QUESTION

Peak versus average tunnel current in a staircase-programmed floating-gate cell

I am modelling a NAND floating-gate cell with a tunnel oxide of 8 nm. It is programmed with equal-length control-gate pulses, each 0.2 V higher than the one before, and the oxide field is near 10 MV/cm. Once the staircase has settled, the threshold voltage moves up by one step per pulse, which gives me the average tunnel current. How much larger is the current at the start of each pulse, and which assumptions does the answer need?

ANSWER

Short version: let D be the step height, a the control-gate coupling ratio, t_ox the oxide thickness, B the Fowler–Nordheim exponent constant and E₀ the field about which the tunnelling exponent is linearised. Then

  I_start / I_avg = (e^s − 1)/s,  with s = a D B/(t_ox E₀²).

The average is taken over the time the pulse is on. The derivation follows.

1. Premises and conventions

(i) The floating gate carries the charge −q. Its capacitance to the control gate is C_c, its total capacitance is C_T, and a = C_c/C_T.

(ii) The channel is at 0 V during programming. All electrodes other than the control gate keep the same potentials from pulse to pulse.

(iii) Electrons tunnel from the channel to the floating gate, and no other current reaches the floating gate. I is the magnitude of this current, so dq/dt = I.

(iv) The pulses are rectangular and all last a time τ. The control-gate voltage V_C is constant within a pulse and higher by D in the next one. Between pulses q does not change.

(v) The oxide holds no charge, and its field E is counted positive when it drives electrons towards the floating gate. With V_F the floating-gate potential, E = V_F/t_ox.

(vi) The current follows the Fowler–Nordheim law I = K E² exp(−B/E), with constant K and B.

2. How the field depends on voltage and charge

The charge on the floating gate is the sum over its capacitances:

  −q = C_c (V_F − V_C) + Σ C_j (V_F − V_j),

where j runs over the other electrodes. Since C_c + Σ C_j = C_T, solving for V_F gives

  V_F = a V_C + V_x − q/C_T,  V_x = Σ C_j V_j / C_T.

By premise (ii), V_x is constant throughout the programming pulses. Dividing by t_ox,

  E = (a V_C + V_x − q/C_T)/t_ox.

Two consequences are needed below:

• Within a pulse V_C is constant, so dE/dt = −I/(C_T t_ox). The arriving electrons lower the field.
• From the end of one pulse to the start of the next, q is constant and V_C has grown by D, so E jumps up by a D/t_ox.

The threshold voltage is the control-gate voltage at which V_F reaches a fixed value during a read, with the other electrodes at fixed read potentials. In the charge balance above, a change Δq at fixed V_F and V_j requires ΔV_C = Δq/C_c. The threshold shift is therefore Δq/C_c.

3. Linearising the exponent

The derivative of −B/E with respect to E is B/E². To first order about E₀,

  −B/E ≈ −B/E₀ + B (E − E₀)/E₀².

The prefactor E² is held at E₀². Section 7 removes both simplifications. Define the dimensionless field variable

  x = B (E − E₀)/E₀².

The current becomes

  I = I₀ e^x,  I₀ = K E₀² exp(−B/E₀).

In terms of x, the jump of the field between pulses is

  s = (B/E₀²)(a D/t_ox) = a D B/(t_ox E₀²).

So s is the change of the tunnelling exponent caused by one staircase step.

4. The transient within one pulse

Differentiate x and insert dE/dt from section 2:

  dx/dt = −k e^x,  k = B I₀/(E₀² C_T t_ox).

Substitute y = e^(−x). Then

  dy/dt = −e^(−x) dx/dt = k,

so y grows linearly. With t counted from the start of pulse n, and y_n the value of y at that moment,

  y(t) = y_n + k t,  I(t) = I₀/(y_n + k t).

The denominator increases with time, so the current falls throughout the pulse. Its peak is its initial value.

5. Why the staircase settles

At the end of pulse n, y equals y_n + kτ. The next step raises x by s, which multiplies y by e^(−s). Hence

  y_(n+1) = e^(−s) (y_n + kτ).

A steady staircase repeats the same transient in every pulse, so it needs y_(n+1) = y_n = Y. This gives

  Y = kτ/(e^s − 1).

Subtracting the fixed-point equation from the recursion leaves

  y_(n+1) − Y = e^(−s) (y_n − Y).

Since s > 0, each pulse shrinks the deviation by the factor e^(−s). The staircase therefore converges to the steady state from any starting charge.

In that state, the field lost within a pulse equals the field regained at the next step, a D/t_ox. The charge added per pulse is then

  Δq = C_T t_ox · a D/t_ox = C_c D,

and the threshold shift per pulse is Δq/C_c = D. This is the one-step-per-pulse motion described in the question.

6. The ratio

The current at the start of a steady pulse is

  I_start = I₀/Y = I₀ (e^s − 1)/(kτ).

The average is the charge per pulse divided by the pulse length, I_avg = C_c D/τ. To put it in the same form, use the definitions of k and s:

  I₀ s/k = (E₀² C_T t_ox/B) · a D B/(t_ox E₀²) = a C_T D = C_c D.

Therefore I_avg = I₀ s/(kτ). Integrating the transient directly gives the same value:

  (1/τ) ∫₀^τ I₀ dt/(Y + k t) = (I₀/(kτ)) ln(1 + kτ/Y) = I₀ s/(kτ),

because 1 + kτ/Y = e^s. Dividing the two currents,

  I_start/I_avg = (e^s − 1)/s.

The factors I₀, k and τ have cancelled. At fixed s, a longer pulse lowers the initial and the average current by the same factor.

Further results follow from the same expressions:

• The current at the end of the pulse is I_start e^(−s), so I_end/I_avg = (1 − e^(−s))/s.
• Expanding the exponential gives I_start/I_avg = 1 + s/2 + s²/6 + … . All coefficients are positive, so the ratio exceeds 1 and grows with s. A smaller step D, with a, B, t_ox and E₀ fixed, flattens the current pulse.
• The current passes through its average when Y + k t = kτ/s, that is, at t/τ = 1/s − 1/(e^s − 1).

7. What the linearisation changes

The same ratio can be found with the full law I = K E² exp(−B/E). Let E₀ now be the field at the start of a repeating pulse. Repetition again requires the field to fall by a D/t_ox within the pulse. Write this fall as εE₀, with

  ε = a D/(t_ox E₀),  and take ε < 1.

From dt = −C_T t_ox dE/I, the pulse length that produces this fall is

  τ = C_T t_ox ∫ dE/I(E),

with E running from E₀(1 − ε) to E₀. The average current is C_T t_ox εE₀/τ, so

  I_start/I_avg = (1/(εE₀)) ∫ [I(E₀)/I(E)] dE.

Set z = E₀/E and b = B/E₀. Then

  I(E₀)/I(E) = z² exp[b(z − 1)],  dE = −E₀ dz/z².

The factors z² cancel, and z runs from 1 to 1/(1 − ε):

  I_start/I_avg = (1/ε) ∫ exp[b(z − 1)] dz = {exp[bε/(1 − ε)] − 1}/(bε).

Since bε = s, the full law gives

  I_start/I_avg = (e^(s/(1−ε)) − 1)/s.

The linearised result thus replaces s/(1 − ε) by s in the exponential. With E₀ taken at the start of the pulse, it lies below the full-law ratio, and the two merge as ε → 0 at fixed s.

8. Numerical illustration

Take D = 0.2 V, t_ox = 8 nm and E₀ = 10 MV/cm, with E₀ the field at the start of each steady pulse. The model also needs two assumed parameters: a coupling ratio a = 0.6 and an exponent constant B = 250 MV/cm.

The field regained at each step is

  a D/t_ox = 0.150 MV/cm.

The exponent change per step is

  s = a D B/(t_ox E₀²) = 0.375.

The linearised current ratios are

  I_start/I_avg = (e^s − 1)/s = 1.213,
  I_end/I_avg = (1 − e^(−s))/s = 0.8339.

In this model, each pulse starts with a current 21.3 % above its average and ends 16.6 % below it. The current crosses its average after a fraction 0.469 of the pulse.

For the full law, ε = 0.0150, and the formula of section 7 gives I_start/I_avg = 1.236. That is 1.8 % above the linearised value.

The start-to-average ratio climbs ever more steeply as the staircase step grows, and the full law pulls further and further above the linearised result. The figure plots both ratios against D, with t_ox = 8 nm, a = 0.6, B = 250 MV/cm and the field at the start of each steady pulse held at E₀ = 10 MV/cm. The vertical line marks the step of 0.2 V used above, where the two curves are still close together.

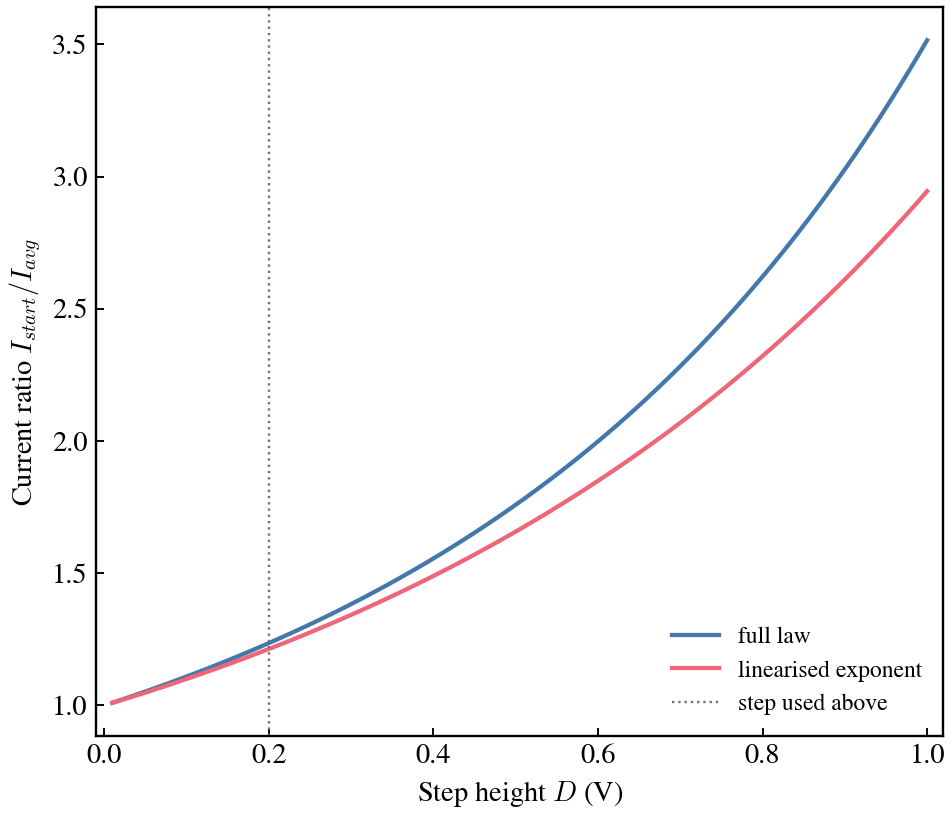

